# Root-mean-square diamond speed of a rotating conditioner

A conditioner is a disc set with diamonds that is pressed against a rotating polishing pad. The problems below find the speed at which the diamonds slide over the pad, average its square over the disc, and determine the rotation rate that makes this average least.

**Premises and conventions.** The pad is a rigid, flat disc of radius $R$ that turns about a fixed vertical axis through its centre O with constant angular velocity $\Omega>0$. The conditioner is a rigid disc of radius $a$ that turns with constant angular velocity $\omega$ about a vertical axis through its centre C. The point C is held at a fixed distance $c>a$ from O. Both angular velocities are measured in the frame of the machine and count as positive when counter-clockwise as seen from above, so $\omega<0$ means counter-rotation.

The $z$ axis points upward, and the $x$ axis points from O through C. The diamonds are treated as points, with positions measured from C along axes that do not rotate:

$$\boldsymbol\rho=(x,y)=\rho\,(\cos\theta,\ \sin\theta),\qquad 0\le\rho\le a .$$

The sliding velocity $\mathbf u$ is the velocity of the pad surface under a diamond minus the velocity of that diamond, and $u=|\mathbf u|$ is the sliding speed. Every diamond that lies over the pad is taken to touch it. In Problems 1 to 5 the whole disc lies on the pad, $c+a\le R$. The mismatch of the two rotation rates and its dimensionless form are

$$\Delta=\Omega-\omega,\qquad \varepsilon=\frac{\Delta\,a}{\Omega c}.$$

## Problem 1. The field of sliding velocities

Find $\mathbf u$ and $u^2$ at the position $\boldsymbol\rho$. For $|\varepsilon|\le1$, find the greatest and the least speed on the disc.

**Solution.** The diamond moves with velocity $\omega\,\hat{\mathbf z}\times\boldsymbol\rho$. The pad point beneath it lies at $c\,\hat{\mathbf x}+\boldsymbol\rho$ from O and moves with velocity $\Omega\,\hat{\mathbf z}\times(c\,\hat{\mathbf x}+\boldsymbol\rho)$. Since $\hat{\mathbf z}\times\hat{\mathbf x}=\hat{\mathbf y}$, the difference is

$$\mathbf u=\Omega c\,\hat{\mathbf y}+\Delta\,\hat{\mathbf z}\times\boldsymbol\rho=-\Delta\,y\,\hat{\mathbf x}+(\Omega c+\Delta\,x)\,\hat{\mathbf y}. \tag{1}$$

The relative motion is thus the sum of a translation at speed $\Omega c$, common to all diamonds, and a rotation about C at the rate $\Delta$. Adding the squares of the components gives

$$u^2=\Omega^2c^2+2\,\Omega\Delta\,c\,\rho\cos\theta+\Delta^2\rho^2. \tag{2}$$

For $\Delta\ne0$ the velocity (1) vanishes at one point P of the plane, and the speed is proportional to the distance from that point:

$$u=|\Delta|\,|\boldsymbol\rho-\boldsymbol\rho_P|,\qquad \boldsymbol\rho_P=-\frac{\Omega c}{\Delta}\,\hat{\mathbf x}=-\frac a\varepsilon\,\hat{\mathbf x}. \tag{3}$$

For $|\varepsilon|\le1$ the point P lies outside the disc or on its rim. The points of the disc farthest from and nearest to P are then the ends of the diameter along the $x$ axis, at distances $a/|\varepsilon|\pm a$, so that

$$u_{\max}=\Omega c\,(1+|\varepsilon|),\qquad u_{\min}=\Omega c\,(1-|\varepsilon|). \tag{4}$$

For $\omega<\Omega$ the fastest sliding occurs at $x=a$, the end nearer the pad edge, and for $\omega>\Omega$ it occurs at $x=-a$. For $|\varepsilon|>1$ the expression for $u_{\max}$ still holds, while $u_{\min}=0$ because P lies inside the disc.

## Problem 2. One diamond during one turn

A diamond sits at radius $\rho$ and has the polar angle $\theta_i$ at time $t=0$. For $\omega\neq0$, find the time average of $u^2$ over one turn of the disc.

**Solution.** The diamond keeps its radius, and its angle is $\theta=\theta_i+\omega t$. One turn takes the time $T=2\pi/|\omega|$. The first and third terms of (2) are constant, and the second is proportional to $\cos(\theta_i+\omega t)$, whose integral over one period is zero. Hence

$$\overline{u^2}=\frac1T\int_0^T u^2\,dt=\Omega^2c^2+\Delta^2\rho^2. \tag{5}$$

The gain in $u^2$ from the cross term on one half of the turn cancels the loss on the other half. For $\Delta\ne0$ the remainder grows with $\rho$, so the diamonds on the rim have the largest mean-square speed. For $\omega=0$ the angle does not change, and each diamond keeps the constant value (2), cross term included.

## Problem 3. The average over the diamonds

Let $\langle\cdot\rangle$ denote the average at one instant over all diamonds that touch the pad, each with equal weight. Express $\langle u^2\rangle$ through the moments of their positions. Evaluate it for diamonds spread evenly over the disc, and for diamonds spread evenly over the ring $b\le\rho\le a$.

**Solution.** With $\rho\cos\theta=x$, the average of (2) for any arrangement is

$$\langle u^2\rangle=\Omega^2c^2+2\,\Omega\Delta\,c\,\langle x\rangle+\Delta^2\langle\rho^2\rangle. \tag{6}$$

The arrangement enters through two numbers: the $x$ coordinate of its centroid and its second moment about C.

An even spread is taken to mean a continuous distribution with a constant number of diamonds per unit area. The fraction of the diamonds in an area element of the disc is then $\rho\,d\rho\,d\theta/(\pi a^2)$, and

$$\langle x\rangle=\frac1{\pi a^2}\int_0^a\rho^2\,d\rho\int_0^{2\pi}\cos\theta\,d\theta=0,\qquad \langle\rho^2\rangle=\frac{2}{a^2}\int_0^a\rho^3\,d\rho=\frac{a^2}{2}.$$

Substitution in (6) gives the mean-square sliding speed,

$$\boxed{\ \langle u^2\rangle=\Omega^2c^2+\tfrac12(\Omega-\omega)^2a^2\ } \tag{7}$$

and the root-mean-square (rms) speed,

$$u_{\rm rms}=\sqrt{\langle u^2\rangle}=\Omega c\,\sqrt{1+\tfrac12\varepsilon^2}. \tag{8}$$

Turning the disc leaves an even distribution unchanged, so (7) holds at every instant and for every $\omega$, including $\omega=0$. For $\omega\ne0$ it agrees with the average of (5) over the radii of the diamonds.

For the ring the centroid is again at C, and

$$\langle\rho^2\rangle=\frac{2}{a^2-b^2}\int_b^a\rho^3\,d\rho=\frac{a^2+b^2}{2}.$$

The factor $a^2$ in (7) is therefore replaced by $a^2+b^2$. In the limit $b\to a$, with all diamonds on the rim, the mismatch term is twice that of the evenly covered disc.

## Problem 4. Least speed and uniform speed

The disc is evenly covered, and $\Omega$, $c$ and $a$ are fixed.

(a) Find the $\omega$ that makes $u_{\rm rms}$ least, and show that this rate and no other makes the speed uniform over the disc.

(b) For a tolerance $0<\eta<1$, find the range of $\omega$ in which $u_{\rm rms}$ exceeds its least value by no more than the fraction $\eta$. Find also the range in which the speed of every diamond stays within the fraction $\eta$ of that value.

**Solution.** (a) The first term of (7) does not depend on $\omega$. The second is positive for $\omega\ne\Omega$ and zero for $\omega=\Omega$. The minimum is therefore

$$u_{\rm rms}=\Omega c\qquad\text{at}\qquad\omega=\Omega , \tag{9}$$

with disc and pad turning at the same rate and in the same sense. At this rate (1) reduces to $\mathbf u=\Omega c\,\hat{\mathbf y}$, so all diamonds slide with the same speed and in the same direction.

To exclude a uniform speed at any other rate, form the variance of $u^2$. Subtracting (7) from (2) gives

$$u^2-\langle u^2\rangle=2\,\Omega\Delta\,c\,x+\Delta^2\left(\rho^2-\tfrac12a^2\right).$$

The product of the two terms on the right is odd in $x$ and averages to zero. With $\langle x^2\rangle=a^2/4$ and $\langle\rho^4\rangle=a^4/3$, the averages of their squares add up to

$$\left\langle\left(u^2-\langle u^2\rangle\right)^2\right\rangle=\Omega^2\Delta^2c^2a^2+\frac{\Delta^4a^4}{12}. \tag{10}$$

This is positive for every $\Delta\ne0$, so a uniform speed requires $\omega=\Omega$.

(b) By (8), the condition $u_{\rm rms}\le(1+\eta)\,\Omega c$ is equivalent to $\varepsilon^2\le2\eta(2+\eta)$, that is,

$$\frac{|\omega-\Omega|}{\Omega}\le\frac ca\sqrt{2\eta\,(2+\eta)}. \tag{11}$$

By (4), all speeds lie between $(1-\eta)\,\Omega c$ and $(1+\eta)\,\Omega c$ when $|\varepsilon|\le\eta$, that is,

$$\frac{|\omega-\Omega|}{\Omega}\le\frac ca\,\eta. \tag{12}$$

The range (12) is the narrower one, since $2\eta(2+\eta)>\eta^2$. The extreme speeds depart from $\Omega c$ in first order in $\varepsilon$, whereas the rms speed, $u_{\rm rms}=\Omega c\,[1+\varepsilon^2/4+O(\varepsilon^4)]$, departs from it in second order.

## Problem 5. Mean speed and pad removal

Assume a removal law of Preston's form: a diamond that carries the normal load $f$ removes pad volume at the rate $kfu$, with a constant coefficient $k$. Assume also that the diamonds of the evenly covered disc share the total load $F$ equally. Bound the total removal rate $Q$ by means of (8), and find $Q$ as a series for $|\varepsilon|<1$.

**Solution.** Summing over the diamonds gives $Q=kF\langle u\rangle$, so the mean speed is needed. A vector is at least as long as any of its components, and (1) therefore gives $u\ge\Omega c+\Delta\,x$, with strict inequality wherever $\Delta\,y\ne0$. Averaging with $\langle x\rangle=0$ gives $\langle u\rangle\ge\Omega c$. The variance $\langle u^2\rangle-\langle u\rangle^2$ cannot be negative, so $\langle u\rangle\le u_{\rm rms}$. Together these yield

$$kF\,\Omega c\ \le\ Q\ \le\ kF\,\Omega c\,\sqrt{1+\tfrac12\varepsilon^2}. \tag{13}$$

The two bounds coincide at $\omega=\Omega$, and the lower inequality is strict at every other rate. Under this law the rate that minimises the rms speed also minimises the volume removed per unit time.

For the series, put $\zeta=\varepsilon\,(\rho/a)\,e^{i\theta}$, with complex conjugate $\zeta^*$. Equation (2) becomes $u^2=\Omega^2c^2(1+\zeta)(1+\zeta^*)$, so that

$$\frac{u}{\Omega c}=(1+\zeta)^{1/2}(1+\zeta^*)^{1/2}=\sum_{n=0}^\infty\sum_{m=0}^\infty\binom{1/2}{n}\binom{1/2}{m}\zeta^n\zeta^{*m}.$$

For $|\varepsilon|<1$ both binomial series converge absolutely and uniformly on the disc, and the sum may be averaged term by term. The integral over $\theta$ removes the terms with $n\ne m$, and $\langle(\rho/a)^{2n}\rangle=1/(n+1)$. Hence

$$\langle u\rangle=\Omega c\sum_{n=0}^\infty\binom{1/2}{n}^2\frac{\varepsilon^{2n}}{n+1}=\Omega c\left(1+\frac{\varepsilon^2}{8}+\frac{\varepsilon^4}{192}+\cdots\right), \tag{14}$$

and $Q$ is $kF$ times this expression. To order $\varepsilon^2$, the fractional rise of $Q$ above its minimum is half the fractional rise of $u_{\rm rms}$.

## Problem 6. A disc that overhangs the pad edge

Let $c<R<c+a$, so that part of the evenly covered disc lies beyond the pad. Find the rate $\omega_*$ that minimises $\langle u^2\rangle$, the average being taken over the diamonds that touch the pad.

**Solution.** A diamond lies over the pad if its distance from O does not exceed $R$, that is, if $c^2+2c\rho\cos\theta+\rho^2\le R^2$. With $d=R-c$, the circles of radius $\rho\le d$ about C lie wholly on the pad. A circle with $d<\rho\le a$ loses the arc $|\theta|<\theta_0(\rho)$, where

$$\cos\theta_0=\frac{R^2-c^2-\rho^2}{2c\rho},\qquad 0<\theta_0<\pi .$$

The contact region is fixed in the frame of the machine, and the density of diamonds in it is constant, so its moments do not depend on time. Subtracting the lost arcs from the integrals over the full disc gives the contact area $A$ and the two moments:

$$\begin{aligned}A&=\pi a^2-2\int_d^a\theta_0\,\rho\,d\rho,\\ \langle x\rangle&=-\frac2A\int_d^a\rho^2\sin\theta_0\,d\rho,\\ \langle\rho^2\rangle&=\frac1A\left(\frac{\pi a^4}{2}-2\int_d^a\theta_0\,\rho^3\,d\rho\right).\end{aligned} \tag{15}$$

Because $\sin\theta_0>0$, the centroid is displaced toward the pad centre, $\langle x\rangle<0$, and the cross term of (6) survives. Completing the square in $\Delta$ gives

$$\langle u^2\rangle=\Omega^2c^2\left(1-\frac{\langle x\rangle^2}{\langle\rho^2\rangle}\right)+\langle\rho^2\rangle\left(\Delta+\frac{\Omega c\,\langle x\rangle}{\langle\rho^2\rangle}\right)^2 .$$

The minimum is reached when the last bracket vanishes:

$$\omega_*=\Omega\left(1+\frac{c\,\langle x\rangle}{\langle\rho^2\rangle}\right),\qquad u_{\rm rms}(\omega_*)=\Omega c\,\sqrt{1-\frac{\langle x\rangle^2}{\langle\rho^2\rangle}}. \tag{16}$$

Thus $\omega_*<\Omega$. By (1) the speed is still uniform at $\omega=\Omega$, and by (3) it varies over the contact region at every other rate. With an overhang, the rate of least rms speed and the rate of uniform speed are therefore different. For $c+a\le R$ the centroid is at C, and (16) reduces to (9).

## Problem 7. A conditioner near the pad edge

The centre of an evenly covered disc is held at $c=$ 330 mm. For this model polisher assume a disc radius $a=$ 50 mm, a pad radius $R=$ 390 mm and a pad rotation rate $\Omega/2\pi$ of 1.5 revolutions per second.

(a) Find the least rms speed and the disc rate that gives it.

(b) Tabulate the rms, mean, least and greatest speeds for $\omega/\Omega=-1,\ 0,\ 1/2,\ 1$ and $2$.

(c) Find the ranges (11) and (12) for a tolerance $\eta$ of 1 %.

(d) Repeat (a) for a smaller pad of assumed radius 370 mm, with $c$, $a$ and $\Omega$ unchanged.

**Solution.** (a) The rim of the disc reaches $c+a=$ 380 mm from the pad centre and stays 10 mm inside the pad edge, so (7) applies. The angular velocity of the pad is $\Omega=$ 9.42 rad/s. By (9), the least rms speed is $\Omega c=$ 3.110 m/s. It is reached when the disc turns at 1.5 revolutions per second in the same sense as the pad, and every diamond then slides at this speed.

(b) Here $a/c=$ 0.152 and $\varepsilon=(1-\omega/\Omega)\,a/c$. All five cases have $|\varepsilon|<1$, so (8), (14) and (4) give the entries.

| $\omega/\Omega$ | $\varepsilon$ | $u_{\rm rms}$ (m/s) | $\langle u\rangle$ (m/s) | $u_{\min}$ (m/s) | $u_{\max}$ (m/s) |
|---|---|---|---|---|---|
| −1 | 0.303 | 3.181 | 3.146 | 2.168 | 4.053 |
| 0 | 0.152 | 3.128 | 3.119 | 2.639 | 3.581 |
| 1/2 | 0.076 | 3.115 | 3.112 | 2.875 | 3.346 |
| 1 | 0 | 3.110 | 3.110 | 3.110 | 3.110 |
| 2 | -0.152 | 3.128 | 3.119 | 2.639 | 3.581 |

The speeds for $\omega=0$ and $\omega=2\Omega$ agree because all four are even in $\varepsilon$. Reversing the disc from $\omega=\Omega$ to $\omega=-\Omega$ raises the rms speed by 2.27 % and the removal rate of Problem 5 by 1.15 %. The individual speeds then range up to 30.3 % above and below $\Omega c$.

(c) By (11), the rms speed stays within 1 % of its minimum for $|\omega-\Omega|/\Omega\le$ 1.32. This range includes $\omega=0$, a disc that does not turn. By (12), holding every diamond within 1 % of $\Omega c$ requires $|\omega-\Omega|/\Omega\le$ 0.066, which means a disc rate between 1.40 and 1.60 revolutions per second.

(d) The disc now overhangs the pad by 10 mm, and $d=$ 40 mm. Numerical evaluation of (15) shows that 94.5 % of the diamonds touch the pad, with $\langle x\rangle=$ −2.57 mm and $\langle\rho^2\rangle=$ 1198 mm². Equation (16) gives $\omega_*/\Omega=$ 0.29 and a least rms speed of 3.102 m/s, which is 0.28 % below $\Omega c$.

At this rate, (1) gives a speed along the $x$ axis that rises from 2.78 m/s at $x=-a$ to 3.38 m/s at the pad edge, $x=d$. At $\omega=\Omega$ every diamond in contact slides at 3.110 m/s on either pad, and on the larger pad, which carries the whole disc, this uniform speed is also the least rms speed.

The overhang moves the minimum from (9) to (16), as the plot of $u_{\rm rms}$ against $\omega/\Omega$ shows for the two pads, with $c=$ 330 mm, $a=$ 50 mm and $\Omega/2\pi=$ 1.5 revolutions per second held fixed. With the whole disc on the pad ($R=$ 390 mm), the curve is symmetric about $\omega=\Omega$, where it touches the line $\Omega c$. With the overhang ($R=$ 370 mm), it crosses that line at the same point and has its minimum of 3.102 m/s at the lower rate $\omega_*/\Omega=$ 0.29.

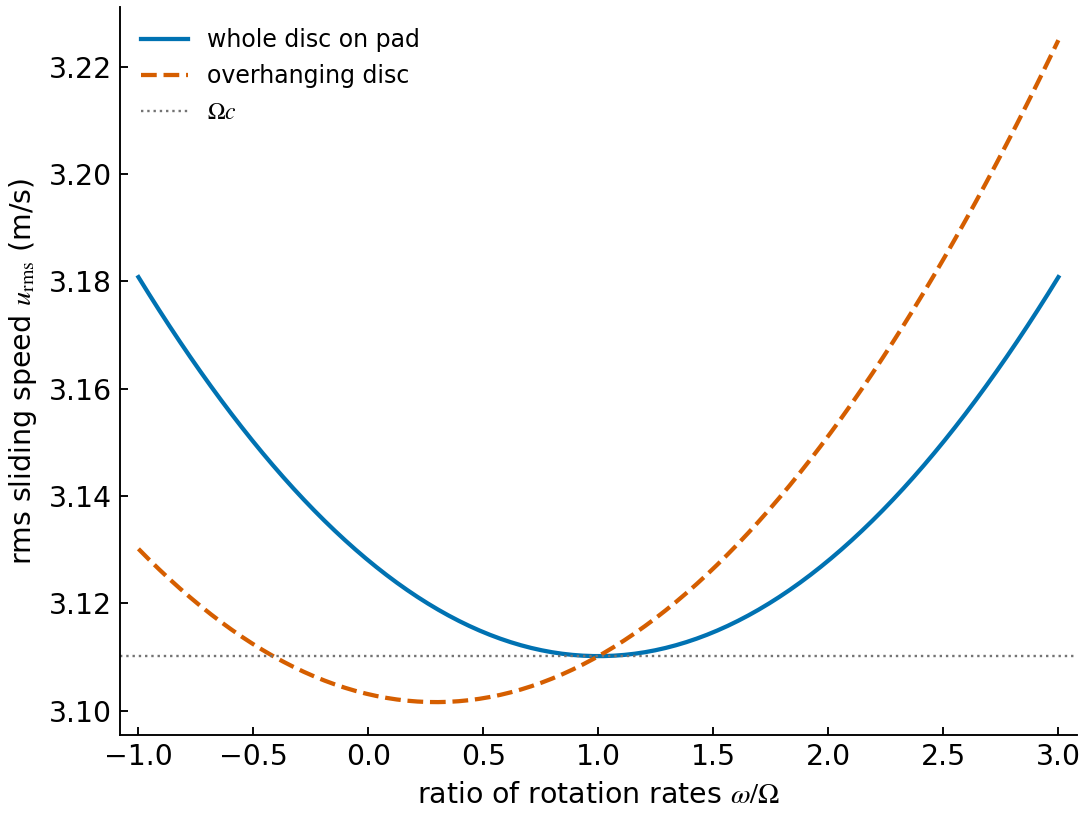

